# Limits and scaling of STIRAP in a three-level ladder

Stimulated Raman adiabatic passage (STIRAP) moves population from level 1 to level 3 of a ladder by means of two tones, both of which couple to the middle level 2.

## 1. Model and conventions

A pump tone couples levels 1 and 2 with the real Rabi frequency $\Omega_P(t)$, and a Stokes tone couples levels 2 and 3 with $\Omega_S(t)$. All frequencies are angular. We assume the rotating-wave approximation and let each tone act on its own transition alone. The two tone frequencies add up to the 1–3 frequency, and $\Delta$ is the 1–2 frequency minus the pump frequency.

Level 2 loses *population* at the rate $\Gamma$, and the lost population does not return. Levels 1 and 3 are stable until Section 9. The amplitudes obey

$$
i\frac{d}{dt}\begin{pmatrix}c_1\\c_2\\c_3\end{pmatrix}
=\begin{pmatrix}0&\Omega_P/2&0\\ \Omega_P/2&\Delta-i\Gamma/2&\Omega_S/2\\0&\Omega_S/2&0\end{pmatrix}
\begin{pmatrix}c_1\\c_2\\c_3\end{pmatrix},\tag{1}
$$

with $c_1(0)=1$. After a time $T$ we ask for the transfer $P_3=|c_3(T)|^2$ and the survival $S=\sum_j|c_j(T)|^2$. Equation (1) gives the loss as $1-S=\Gamma\int_0^T|c_2|^2dt$.

Write the drives as

$$
\Omega_P=\Omega\sin\theta,\qquad \Omega_S=\Omega\cos\theta,
$$

so that $\tan\theta=\Omega_P/\Omega_S$ and $\Omega^2=\Omega_P^2+\Omega_S^2$. The angle runs from $\theta(0)=0$ to $\theta(T)=\pi/2$, which means that the Stokes tone comes first. Its rate of change is $\nu=\dot\theta$.

## 2. Dimensional analysis

Fix the pulse shapes as functions of $u=t/T$, with $\Omega=\Omega_0f(u)$ and $0<f\le1$.

> **Predict.** The problem contains $\Omega_0$, $\Gamma$, $\Delta$ and $T$. On how many independent numbers can $P_3$ depend?

Multiplying Eq. (1) by $T$ leaves three:

$$
A=\Omega_0T,\qquad G=\Gamma T,\qquad D=\Delta T.
$$

Doubling all three rates and halving $T$ therefore changes neither $P_3$ nor $S$. Dimensions do not decide whether the loss goes as $G$, $G/A$ or $G/A^2$, since all are pure numbers. The dynamics will select the combinations

$$
x=\frac{G}{A^2}=\frac{\Gamma}{\Omega_0^2T},\qquad y=\frac{|D|}{A^2}=\frac{|\Delta|}{\Omega_0^2T}.
$$

## 3. The dark state and the loss law

Introduce a dark, a bright and a middle amplitude,

$$
d=c_1\cos\theta-c_3\sin\theta,\qquad b=c_1\sin\theta+c_3\cos\theta,\qquad m=ic_2.
$$

With $\kappa=\Gamma/2+i\Delta$, Eq. (1) becomes

$$
\dot d=-\nu b,\qquad \dot b=\nu d-\frac{\Omega}{2}m,\qquad \dot m=\frac{\Omega}{2}b-\kappa m.\tag{2}
$$

For $\nu=0$ the amplitude $d$ is constant. It belongs to the dark state $\cos\theta\,|1\rangle-\sin\theta\,|3\rangle$, which contains no level 2. This state is $|1\rangle$ at the start and $-|3\rangle$ at the end, so $P_3=|d(T)|^2$. For $\kappa=0$ the other two eigenstates have the frequencies $\pm\Omega/2$, and the coupling to them is proportional to $\nu$. The dark state thus carries level 1 into level 3 if $|\dot\theta|\ll\Omega$.

> **Predict.** While $\theta$ turns, the term $\nu d$ feeds the bright state. What must level 2 hold to keep $b$ small?

It must hold the amplitude that cancels this term. Assume pulses that vary smoothly on the scale $T$, with $\nu$ and $\dot\nu$ vanishing at both ends. Dropping $\dot b$ from the second of Eqs. (2) and then solving the third for $b$ gives

$$
m\simeq\eta d,\qquad b\simeq\frac{2}{\Omega}\left[\kappa\eta d+\frac{d(\eta d)}{dt}\right],\qquad \eta=\frac{2\dot\theta}{\Omega}.
$$

Each time derivative brings a factor of order $1/T$. Relative to $\nu d$, the dropped $\dot b$ therefore has parts of order $|\kappa|/(\Omega^2T)$ and $1/(\Omega T)^2$. For a fixed pulse shape the step rests on three premises:

$$
A\gg1,\qquad x\ll1,\qquad y\ll1.
$$

Inserting $b$ in the first of Eqs. (2) gives $(1+\eta^2)\dot d=-(\kappa\eta^2+\eta\dot\eta)d$. Work to order $\eta^2$. The term $\eta\dot\eta$ is a total derivative and integrates to zero, and $\kappa+\kappa^*=\Gamma$. Since $m$ and $b$ vanish at the end to this order,

$$
S\simeq P_3\simeq\exp\left(-\int_0^T\frac{4\Gamma\dot\theta^2}{\Omega^2}\,dt\right)=e^{-Cx},\qquad
C=4\int_0^1\frac{(d\theta/du)^2}{f^2}\,du.\tag{3}
$$

The loss scales as $\Gamma/(\Omega_0^2T)$: level 2 holds a population proportional to $1/(\Omega_0T)^2$ and holds it for a time $T$. At this order the detuning changes the phase of $d$ and leaves its modulus alone.

> **Predict.** Which pulse shape makes $C$ smallest?

Because $f\le1$, the Cauchy–Schwarz inequality gives $C\ge4(\int_0^1 d\theta/du\;du)^2=\pi^2$. Equality requires constant $\Omega$ and constant $\dot\theta$, which we call the uniform ramp. The smooth ramp $\theta=\pi u/2-\tfrac14\sin2\pi u$ with $f=1$ has $C=3\pi^2/2$.

## 4. Small and large pulse area

From here on take the uniform ramp, $\Omega=\Omega_0$ and $\nu=(\pi/2)/T$. Its $\nu$ starts and stops abruptly, contrary to the smoothness premise of Eq. (3), but Eqs. (2) now have constant coefficients and can be solved for any $A$, $G$ and $D$. The Laplace transform of $d$ is

$$
\tilde d(s)=\frac{N(s)}{Q(s)},\qquad N=s^2+\kappa s+\frac{\Omega^2}{4},\qquad Q=sN+\nu^2(s+\kappa).\tag{4}
$$

Set $\kappa=0$ first. The poles are $0$ and $\pm i\lambda$, with $\lambda^2=\nu^2+\Omega^2/4$, and

$$
d=1-\frac{\nu^2}{\lambda^2}(1-\cos\lambda t),\quad b=\frac{\nu}{\lambda}\sin\lambda t,\quad m=\frac{\nu\Omega}{2\lambda^2}(1-\cos\lambda t).\tag{5}
$$

At $t=T$ this gives

$$
P_3=\left[\frac{A^2+\pi^2\cos\left(\tfrac12\sqrt{A^2+\pi^2}\right)}{A^2+\pi^2}\right]^2.\tag{6}
$$

> **Predict.** With which power of $A$ does $P_3$ rise from zero, and with which power does $1-P_3$ fall at large $A$?

For $A\ll\pi$ the cosine is $-A^2/(4\pi)$ to leading order. For $A\gg\pi$ its argument tends to $A/2$. The two limits are

$$
P_3\simeq\frac{(4-\pi)^2}{16\pi^4}A^4,\qquad 1-P_3\simeq\frac{4\pi^2}{A^2}\sin^2\frac A4.
$$

The fourth power arises because the amplitude needs one action of each tone. The crossover lies at $A=\pi$, where $\nu=\Omega/2$ and the two terms of $\lambda^2$ are equal.

The error vanishes whenever $\lambda T=2\pi n$ with a positive integer $n$. These nodes lie at

$$
A_n=\pi\sqrt{16n^2-1},
$$

and the shortest complete transfer has $A_1=\pi\sqrt{15}$, or 12.2.

## 5. Weak and moderate damping

Now let $\Gamma>0$ and $\Delta=0$. The uniform ramp has two errors: the oscillation launched by its abrupt ends, and the decay.

> **Predict.** The first scales as $1/A^2$ and the second as $G/A^2$. Does their crossover depend on the drive strength?

It does not, because $A^2$ cancels, and the poles of Eq. (4) locate it. To first order in $\nu^2$, the pole that was at zero moves to $s_0=-\kappa\nu^2/N(0)$. Its residue is $Z=N(s_0)/Q'(s_0)\simeq1-(\nu^2+\kappa s_0)/N(0)$. In the dimensionless variables,

$$
s_0T\simeq-\frac{\pi^2x}{2},\qquad Z\simeq1-\frac{\pi^2}{A^2}+\pi^2x^2.\tag{7}
$$

The factor $(e^{s_0T})^2=e^{-\pi^2x}$ reproduces Eq. (3) with $C=\pi^2$. The other two poles lie near the zeros of $N$,

$$
s_\pm=-\frac{\Gamma}{4}\pm\sqrt{\frac{\Gamma^2}{16}-\frac{\Omega^2}{4}}.
$$

They describe a transient that oscillates for $\Omega>\Gamma/2$ and is overdamped for $\Omega<\Gamma/2$.

Let $A$ grow at fixed $G$. Then $s_\pm\simeq-\Gamma/4\pm i\Omega/2$, and each of these poles has the residue $\frac{1}{2}(\pi/A)^2$ to leading order. Adding the three contributions and squaring gives

$$
1-P_3\simeq\frac{\pi^2}{A^2}\left[G+2-2e^{-G/4}\cos\frac A2\right].\tag{8}
$$

The decay term equals the non-oscillating part of the end term at $G$ = 2.

> **Predict.** Choose a node, where the cosine is 1, and take $G\ll1$. Is the error $\pi^2x$?

Expanding the exponential turns the bracket into $3G/2$, so the error is $3\pi^2x/2$. Equation (5) shows why. With the transient undamped, $m$ is proportional to $1-\cos\lambda t$, whose square has the mean $3/2$.

The transient dies within the ramp if $G\gg1$ and $x\ll1$. Its decay rate is $\Gamma/4$ when it oscillates and at least $\Omega^2/(2\Gamma)$ when it is overdamped. In this window $P_3\simeq(Ze^{s_0T})^2$, and Eq. (7) gives the leading corrections to the loss law:

$$
-\ln P_3\simeq\pi^2x\left(1+\frac{2}{G}-2x\right),\qquad 1\ll G\ll A^2.\tag{9}
$$

A further iteration of $Q(s_0)=0$ changes $s_0$ by the fraction $\pi^2(x^2-A^{-2})$. This is of second order in $x$ and $1/G$, because $A^{-2}=x/G$. The two corrections in Eq. (9) cancel at $Gx=1$, that is, at $\Gamma=\Omega$. For large $A$ the window extends past this point, so the loss law does not require $\Gamma\ll\Omega$.

## 6. Strong damping

> **Predict.** Keep $A$ large and raise $\Gamma$ until $x\gg1$. Does the survival go to zero?

Let $A\to\infty$ at fixed $x$, so that $\Gamma/\Omega=xA$ grows without bound. The middle amplitude then relaxes faster than $b$ changes, and $m=\Omega b/(2\kappa)$. Equations (2) reduce to $\dot d=-\nu b$ and $\dot b=\nu d-kb$, with $k=\Omega^2/(4\kappa)$. Hence $\ddot d+k\dot d+\nu^2d=0$, and with $d(0)=1$, $\dot d(0)=0$,

$$
d(T)=e^{-kT/2}\left[\cos qT+\frac{k}{2q}\sin qT\right],\qquad q=\sqrt{\nu^2-\frac{k^2}{4}}.\tag{10}
$$

On resonance $k=\Omega^2/(2\Gamma)$ and $kT=1/(2x)$. The bright state is damped *more slowly* as $\Gamma$ grows. The solution changes character at critical damping, $k=2\nu$, which is

$$
x=\frac{1}{2\pi}.
$$

For $x\gg1$, expanding Eq. (10) in $kT$ gives $d(T)\simeq(kT/\pi)(1-kT/4)$. The loss is $2k\int_0^Tb^2dt$, and $b\simeq\sin\nu t$ to lowest order. Therefore

$$
P_3\simeq\frac{1}{4\pi^2x^2}\left(1-\frac{1}{4x}\right),\qquad 1-S\simeq\frac{1}{2x}=\frac{\Omega^2T}{2\Gamma}.\tag{11}
$$

The survival returns to 1 while the transfer vanishes. Indeed $d\simeq\cos\theta$ and $b\simeq\sin\theta$ mean $c_1\simeq1$: the system stays in level 1. The loss rises as $x$ on one side and falls as $1/x$ on the other, so it has a maximum between them. The condition $|\dot\theta|\ll\Omega$ holds throughout this section, and so it does not by itself ensure transfer when level 2 is damped.

## 7. Small and large detuning

> **Predict.** Detuning enters through the same $\kappa$ as damping. For $\Gamma=0$, does the transfer fail at $|\Delta|\sim\Omega$ or at $|\Delta|\sim\Omega^2T$?

Let $A\to\infty$ at fixed $y$. Equation (10) applies with the imaginary rate $k=-i\Omega^2/(4\Delta)$. Define $r=|k|/(2\nu)=1/(4\pi y)$, so that $q=\nu\sqrt{1+r^2}$. The squared modulus of Eq. (10) gives

$$
1-P_3=\frac{\sin^2\left(\frac{\pi}{2}\sqrt{1+r^2}\right)}{1+r^2}.\tag{12}
$$

For small $y$ the error is at most $16\pi^2y^2$. For large $y$, expansion in $r$ gives $P_3\simeq r^2=1/(16\pi^2y^2)$. The crossover is at $r=1$, or $|\Delta|=\Omega^2T/(4\pi)$, so the second scale is the right one.

Damping thus costs an error of first order in $x$, whereas detuning costs one of second order in $y$.

## 8. Numbers for a model transmon

Model an Al transmon as a weakly anharmonic oscillator with lowering operator $a$,

$$
H_0=\hbar\omega\,a^\dagger a-\frac{\hbar\alpha}{2}a^\dagger a^\dagger aa,
$$

driven through $a+a^\dagger$. Levels 1, 2 and 3 hold zero, one and two quanta, and their transition frequencies are $\omega$ and $\omega-\alpha$. The successive matrix elements of $a$ are $1$, $\sqrt2$ and $\sqrt3$.

Assume zero-temperature relaxation described by a Lindblad equation with the jump operator $\sqrt\Gamma\,a$. Level 2 then decays to level 1 at the rate $\Gamma$, and level 3 decays to level 2 at the rate $2\Gamma$. Amplitude equations with these decay terms describe the history in which no quantum is emitted, and $1-S$ is the emission probability. Histories with emission add non-negative populations, so $P_3$ is a lower bound on the final population of level 3.

We assume a lifetime $1/\Gamma$ of 20 μs and an anharmonicity $\alpha/2\pi$ of 250 MHz. All numbers below belong to this model. Drive it on resonance with $\Omega/2\pi$ = 10 MHz for $T$ = 500 ns. Then $A$ = 31.4, $G$ = 0.0250 and $x$ = 2.53 × 10⁻⁵.

> **Predict.** With the decay of level 3 switched off, which error dominates at this setting?

The abrupt ends do. Equation (6) gives an error of 0.0392 without any decay, whereas $\pi^2x$ is 2.50 × 10⁻⁴. For the smooth ramp, Eq. (3) gives a loss of 3.75 × 10⁻⁴.

The table keeps $A$ fixed and raises $\Gamma$, with level 3 still stable. Its third and fourth columns come from the matrix exponential of Eqs. (2) for the uniform ramp.

| $G$ | $x$ | $P_3$ | $1-S$ | $1-e^{-\pi^2x}$ |
|---|---|---|---|---|
| 0.0250 | 2.53 × 10⁻⁵ | 0.961 | 3.70 × 10⁻⁴ | 2.50 × 10⁻⁴ |
| 2 | 0.00203 | 0.949 | 0.0255 | 0.0198 |
| 20 | 0.0203 | 0.810 | 0.179 | 0.181 |
| 200 | 0.203 | 0.216 | 0.630 | 0.865 |
| 5000 | 5.07 | 9.38 × 10⁻⁴ | 0.0921 | 1 |

In the first row the loss is about $3/2$ of the last column, as Section 5 requires for an undamped transient. The third row lies in the window of Eq. (9), and there the two agree within a tenth. In the last row the loss has fallen again and is within a tenth of $1/(2x)$.

How much of the transfer error is lost population as $\Gamma$ grows? The plot shows $1-P_3$ and $1-S$ against $G$ for the uniform ramp on resonance, with $A$ = 31.4 and level 3 stable. At small $G$ the abrupt ends hold the error near 0.0392, far above the loss; in the window of Eq. (9) both follow $1-e^{-\pi^2x}$; and beyond $x=1/(2\pi)$ the error tends to 1 while the loss passes its maximum and falls as $1/(2x)$.

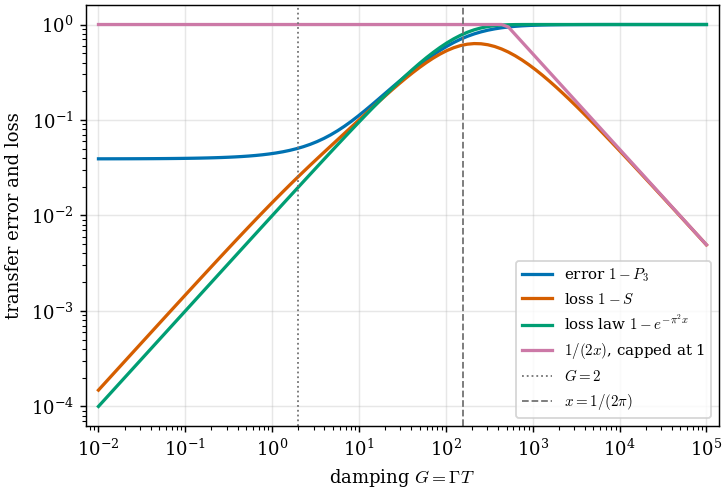

## 9. Decay of the upper level

> **Predict.** Restore the decay of level 3. Does a longer pulse still reduce the loss?

The dark state now decays too, because it contains level 3. To first order in $\Gamma$ the emission probability can be evaluated with the lossless amplitudes, whose populations sum to 1:

$$
p=\Gamma\int_0^T\left(|c_2|^2+2|c_3|^2\right)dt=\Gamma T+\Gamma\int_0^T\left(|c_3|^2-|c_1|^2\right)dt.\tag{13}
$$

For $A\gg1$ the last integrand tends to $-\cos2\theta$, whose integral over the uniform ramp vanishes. Thus $p\simeq\Gamma T$, which *grows* with the duration. It exceeds the middle-level term $3\pi^2x/2$ by the factor $\frac{2}{3}(A/\pi)^2$. At our setting $p$ is about 0.0250, and the factor is 66.7.

For $G\ll1$ and $A\gg1$ the two leading errors add:

$$
1-P_3\simeq\Gamma T+\frac{4\pi^2}{\Omega^2T^2}\sin^2\frac{\Omega T}{4}.
$$

Replace the squared sine by 1 to obtain an envelope that does not rely on hitting a node. Setting the derivative of this envelope to zero gives

$$
T_*=2\left(\frac{\pi^2}{\Gamma\Omega^2}\right)^{1/3},\qquad (1-P_3)_*=3\left(\frac{\pi\Gamma}{\Omega}\right)^{2/3}.\tag{14}
$$

In the model $T_*$ is 737 ns, and the envelope there is 0.0553.

> **Predict.** How does the error scale with $\Gamma/\Omega$ if $T$ is set to the first node instead?

At a node, Eq. (5) gives $d(T-t)=d(t)$ and $b(T-t)=-b(t)$, while $\theta(T-t)=\pi/2-\theta(t)$. Together these imply $c_3(T-t)=-c_1(t)$, so the last integral in Eq. (13) vanishes without any expansion in $1/A$. The lossless transfer is complete there, and to first order in $\Gamma$ the error is

$$
p_1=\Gamma T_1=\pi\sqrt{15}\,\frac{\Gamma}{\Omega},\qquad T_1=\frac{A_1}{\Omega}.\tag{15}
$$

The exponent has changed from $2/3$ to 1. In the model $T_1$ is 194 ns and $p_1$ is 0.00968, below the envelope minimum. At this node $m=(\sqrt{15}/16)(1-\cos\lambda t)$, so the middle level contributes the fraction 0.0879 of the emission.

## 10. The anharmonicity

> **Predict.** Equation (15) rewards a stronger drive. Which premise of Section 1 limits $\Omega$?

It is the premise that each tone acts on its own transition alone. The oscillator brings in a further pure number, $\Omega/\alpha$, one of whose effects can be calculated at the end of the ramp, where the Stokes tone is off.

In the frame of the resonant pump, levels 1 to 4 have the frequencies $0$, $0$, $-\alpha$ and $-3\alpha$. The pump couples level 3 to level 2 with the matrix element $\Omega\sqrt2/2$ and to level 4 with $\Omega\sqrt3/2$. For $\Omega\ll\alpha$, first-order perturbation theory for the state gives the weight that the dressed level 3 has in other levels:

$$
w\simeq\left(\frac{\Omega\sqrt2}{2\alpha}\right)^2+\left(\frac{\Omega\sqrt3}{4\alpha}\right)^2=\frac{11}{16}\frac{\Omega^2}{\alpha^2}.\tag{16}
$$

At our setting $w$ is 0.00110, smaller than $p_1$. Since $p_1$ falls with $\Omega$ and $w$ rises, the larger of the two is least where they cross:

$$
\Omega_c=\left(\frac{16\pi\sqrt{15}}{11}\,\Gamma\alpha^2\right)^{1/3}.\tag{17}
$$

There both equal 4.67 times $(\Gamma/\alpha)^{2/3}$. In the model $\Omega_c/2\pi$ is 20.6 MHz, the first node lies at 93.8 ns, and the common value is 0.00469.

## 11. The crossovers

The first five rows refer to the uniform ramp with a stable level 3, and the model value in each is reached by varying one quantity from the setting of Section 8. The last row refers to the oscillator with $T$ kept at the first node.

| Crossover | Below | Above | Model value |
|---|---|---|---|
| $A=\pi$, no decay | $P_3\propto A^4$ | $1-P_3\le4\pi^2/A^2$ | $T$ = 50 ns |
| $G$ = 2 | end error $\propto1/A^2$ | decay error $\pi^2x$ | $T$ = 40 μs |
| $\Gamma=2\Omega$ | oscillating transient | overdamped transient | $1/\Gamma$ = 7.96 ns |
| $x=1/(2\pi)$ | loss $\propto x$ | loss $\propto1/x$ | $1/\Gamma$ = 3.18 ns |
| $y=1/(4\pi)$, no decay, $A\to\infty$ | $1-P_3\le16\pi^2y^2$ | $P_3\propto1/y^2$ | $\lvert\Delta\rvert/2\pi$ = 25 MHz |
| $\Omega=\Omega_c$ | emission $p_1$ larger | admixture $w$ larger | $\Omega/2\pi$ = 20.6 MHz |